# Finding elastic constants from a slanted surface crack

A long surface crack slants into a thick layer of amorphous oxide dielectric. The layer is modelled as a homogeneous, isotropic, linear elastic solid with shear modulus $\mu$ and Poisson ratio $\nu$, and nothing varies along the crack front. A calculation on this model reports stress intensities and energy release rates, but not the elastic constants. The task is to recover them.

## The data

The values below are made for the exercise and rounded as data are. Load P acts in the cross-section and produces plane strain. Load S is antiplane shear, parallel to the front. Load C is P and S together. The crack faces are free of traction under all three loads.

| Load | $K_I$ | $K_{II}$ | $K_{III}$ | $G$ |
|---|---|---|---|---|
| P | 0.612 | 0.316 | 0 | 6.35 |
| S | 0 | 0 | 0.487 | 3.83 |
| C | as P | as P | as S | 10.2 |

Stress intensities are in MPa m$^{1/2}$ and energy release rates in J/m². Each nonzero $K$ has a relative standard uncertainty $u_K=$ 0.5%, and each $G$ has $u_G=$ 1%. All errors are taken as independent.

Put the origin at the crack tip, with $x$ straight ahead, $y$ normal to the crack and $z$ along the front. The stress intensities are defined by the leading stresses ahead of the tip:

$$(\sigma_{yy},\sigma_{xy},\sigma_{yz})=\frac{(K_I,K_{II},K_{III})}{\sqrt{2\pi x}}.$$

They can therefore be read from stresses without knowing $\mu$ or $\nu$. The energy release rate $G$ is the fall in potential energy of body and loads per unit of new crack area, for a small advance straight ahead.

## Step 1: Link $G$ to the stress intensities

The well-known near-tip fields for traction-free faces give the displacement jumps, upper face minus lower face, at distance $r$ behind the tip:

$$(\Delta u_y,\Delta u_x)=\frac{4(1-\nu)}{\mu}\sqrt{\frac{r}{2\pi}}\,(K_I,K_{II}),\qquad \Delta u_z=\frac{4K_{III}}{\mu}\sqrt{\frac{r}{2\pi}}.$$

Let the crack advance by $\delta$. First hold the new segment shut with the stresses that acted there before, then relax them in proportion to zero. Because the solid is linear, the energy released per unit area at each point is half the initial stress times the final jump. The new tip lies at $x=\delta$, so $r=\delta-x$. For a straight advance the stress intensities at the new tip tend to the old ones as $\delta\to0$, hence

$$G=\lim_{\delta\to0}\frac{1}{2\delta}\int_0^\delta\left(\sigma_{yy}\Delta u_y+\sigma_{xy}\Delta u_x+\sigma_{yz}\Delta u_z\right)dx.$$

> **Stop and predict.** The stress diverges at $x=0$. Does $G$ diverge too?

It does not. Each term contains the same integral, and the substitution $x=\delta\sin^2 t$ gives

$$\int_0^\delta\sqrt{\frac{\delta-x}{x}}\,dx=2\delta\int_0^{\pi/2}\cos^2t\,dt=\frac{\pi\delta}{2}.$$

The factor $\delta$ cancels. For mode I the remaining factors are

$$\frac{1}{2\delta}\cdot\frac{4(1-\nu)K_I^2}{2\pi\mu}\cdot\frac{\pi\delta}{2}=\frac{(1-\nu)K_I^2}{2\mu}.$$

Mode II has the same form, and mode III lacks the factor $1-\nu$. With $E=2\mu(1+\nu)$, the sum is the Irwin relation:

$$\boxed{G=\frac{1-\nu^2}{E}\left(K_I^2+K_{II}^2\right)+\frac{K_{III}^2}{2\mu}}$$

Its premises are isotropy, linear elasticity, plane strain for the in-plane part, and straight-ahead growth.

## Step 2: Test the data before using them

> **Stop and predict.** Energy is quadratic in the load. Should $G_C$ contain a cross term between P and S?

The Irwin relation has none, because each stress component multiplies the jump of its own mode. So $G_C=G_P+G_S$, whatever the elastic constants are.

The data give $G_C-G_P-G_S=$ 0.02 J/m². The standard uncertainty of this difference is $u_G\sqrt{G_P^2+G_S^2+G_C^2}=$ 0.13 J/m², which is larger. The three energies agree with the relation within their errors.

## Step 3: Invert

> **Stop and predict.** There are two unknowns. Which load yields one of them by itself?

Load S does, since its energy release rate contains $\mu$ but not $\nu$:

$$\mu=\frac{K_{III}^2}{2G_S}=\text{31.0 GPa}.$$

Write $Q=K_I^2+K_{II}^2$ for load P. Then $G_P=(1-\nu)Q/(2\mu)$, so

$$\nu=1-\frac{2\mu G_P}{Q}=\text{0.171},\qquad E=2\mu(1+\nu)=\text{72.5 GPa}.$$

These are the constants of the model layer.

## Step 4: Carry the errors through

Work to first order in small errors, and group the readings by load:

$$m=\frac{2\,\delta K_{III}}{K_{III}}-\frac{\delta G_S}{G_S},\qquad p=\frac{\delta G_P}{G_P}-\frac{\delta Q}{Q}.$$

Here $\delta$ before a symbol denotes its error. The groups share no reading, so $m$ and $p$ are independent. With $\delta Q=2(K_I\,\delta K_I+K_{II}\,\delta K_{II})$, their standard uncertainties are

$$u_m=\sqrt{4u_K^2+u_G^2},\qquad u_p=\sqrt{u_G^2+4u_K^2\,\frac{K_I^4+K_{II}^4}{Q^2}}.$$

They come to 1.41% and 1.29%. The formula for $\mu$ gives $\delta\mu/\mu=m$.

> **Stop and predict.** Is $\nu$ known with a smaller or a larger relative error than $\mu$?

Differentiating $1-\nu=2\mu G_P/Q$ gives

$$\delta\nu=-(1-\nu)(m+p),\qquad u(\nu)=(1-\nu)\sqrt{u_m^2+u_p^2}=\text{0.016}.$$

That is 9.3% of $\nu$, a larger relative error than that of $\mu$. The data fix $1-\nu$, and passing to $\nu$ multiplies the relative error by $(1-\nu)/\nu$, here 4.8.

> **Stop and predict.** $E$ is computed from both $\mu$ and $\nu$. Must it be less certain than $\mu$?

It need not be, because the errors of $\mu$ and $\nu$ are linked. A positive $m$ raises $\mu$ and lowers $\nu$. From $E=2\mu(1+\nu)$,

$$\frac{\delta E}{E}=m+\frac{\delta\nu}{1+\nu}=\frac{2\nu\,m-(1-\nu)\,p}{1+\nu},$$

and therefore

$$\frac{u(E)}{E}=\frac{\sqrt{(2\nu u_m)^2+\left((1-\nu)u_p\right)^2}}{1+\nu}=\text{1.0\%}.$$

Treating the errors of $\mu$ and $\nu$ as independent would have given 2.0%, which is too large.

With the link between the errors kept, $E$ is more certain than $\mu$ at every Poisson ratio from 0 to 0.5, whereas treating the errors as independent would make it seem less certain than $\mu$. The plot shows these relative uncertainties against $\nu$, with $u_m$ and $u_p$ held at 1.41% and 1.29%; the vertical line marks the recovered $\nu$.

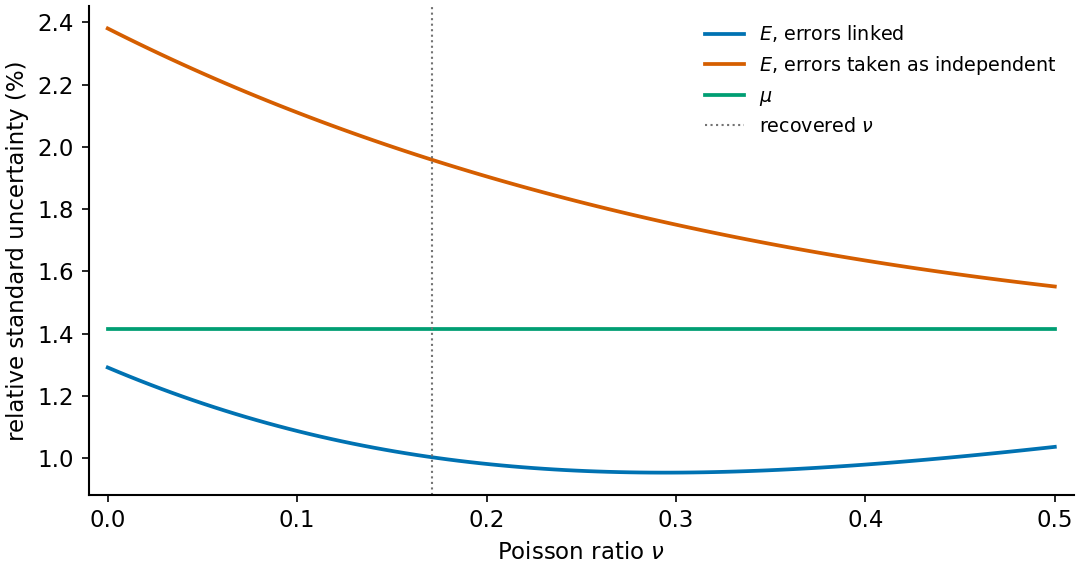

## The recovered parameters

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $\mu$ | 31.0 GPa | 0.438 GPa |
| $\nu$ | 0.171 | 0.0159 |
| $E$ | 72.5 GPa | 0.727 GPa |

In relative terms $E$ is the best known of the three and $\nu$ the least.

> **Last prediction.** If $\nu$ were close to zero, which load would determine $E$?

Load P would. As $\nu\to0$, the coefficient of $m$ in $\delta E/E$ vanishes and that of $p$ tends to $-1$. The Irwin relation shows why: load P measures $E/(1-\nu^2)=Q/G_P$, which differs from $E$ in second order in $\nu$.